# How fast vacuum polarisation grows for a 1s electron

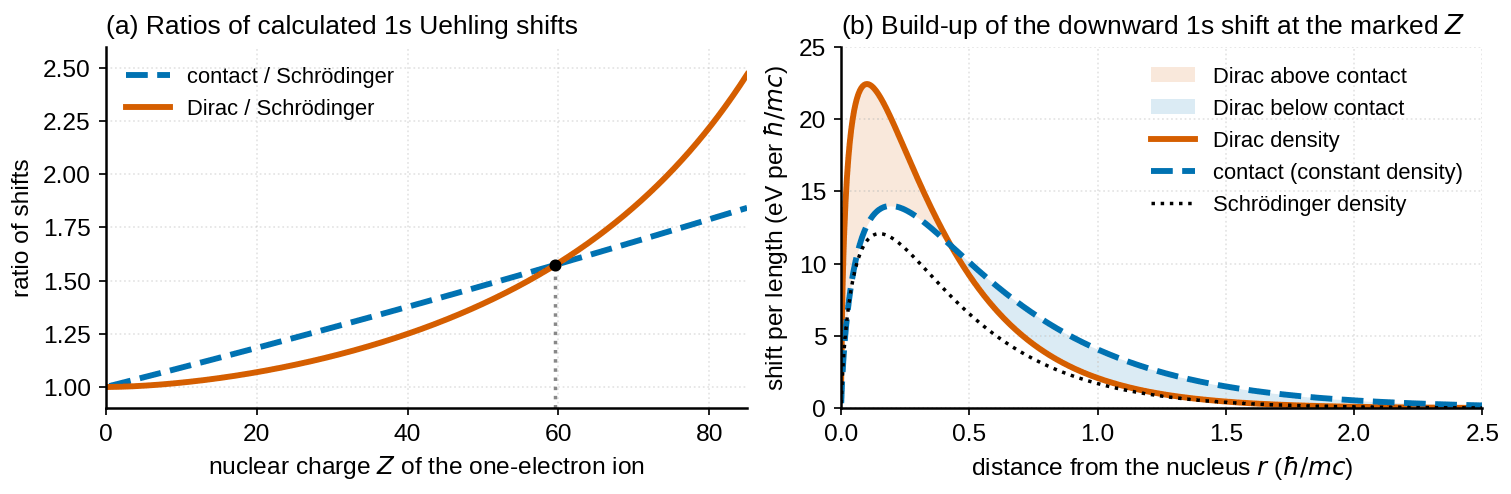

Follow the single electron of a heavy ion as the nuclear charge $Z$ is raised from the black dot in panel (a) to 80. Vacuum polarisation makes the nucleus attract more strongly at short range, which lowers the 1s level by the Uehling shift. By what power of $Z$ does this shift grow along the way?

**The yardstick.** The contact estimate treats the electron density as constant, at its nonrelativistic value at the nucleus, over the range of the extra attraction. That density grows as $Z^3$ and the attraction as $Z$, so the contact shift grows exactly as $Z^4$. The other two shifts, calculated to first order with Schrödinger and Dirac densities, can be measured against it.

**Start.** At the dot, the Dirac and contact shifts are equal. I read $Z = 59.5 \pm 0.5$.

Panel (b) shows what the electron is doing there. Close to the nucleus its Dirac density collects more shift than the contact estimate allows; beyond the distance where the shading changes colour, it collects less. Since the totals match, the two shaded areas must be equal.

**Finish.** At $Z = 80$ the solid curve reads $2.22 \pm 0.02$ and the dashed one $1.79 \pm 0.01$. Both are divided by the same Schrödinger shift, which cancels:

$$\frac{\text{Dirac}}{\text{contact}} = \frac{2.22}{1.79} = 1.24 \pm 0.02.$$

The inner surplus now outweighs the outer deficit.

**Growth.** The contact shift has risen by $(80/59.5)^4 = 3.27$, so the Dirac shift has risen by $3.27 \times 1.24 \approx 4.05$, with a reading error of about 0.2. The mean exponent over this interval is

$$4 + \frac{\ln 1.24}{\ln(80/59.5)} = 4.7 \pm 0.1.$$

Most of this uncertainty comes from the two heights at $Z = 80$.

**The same journey without relativity.** Divide the height of the dot by 1.79 and multiply by 3.27. The Schrödinger shift rises only about 2.9-fold, an exponent near 3.6. As the electron cloud contracts, its density falls off more within the range of the attraction, and this holds the growth below $Z^4$. Relativity, by piling up density near the nucleus, lifts the exponent by a little over 1.

So at the dot the contact formula gives the right energy with the wrong growth law. The error builds up gradually as $Z$ rises: by $Z = 80$ the contact shift is about 19% smaller than the Dirac one.

The calculation assumes a point nucleus. A realistic nuclear size would reduce the shift at $Z = 80$ by about 2%, which is within the reading error of the growth factor. The exponent belongs to the Uehling shift alone; a measured level also contains the electron's self-energy and the direct effect of nuclear size.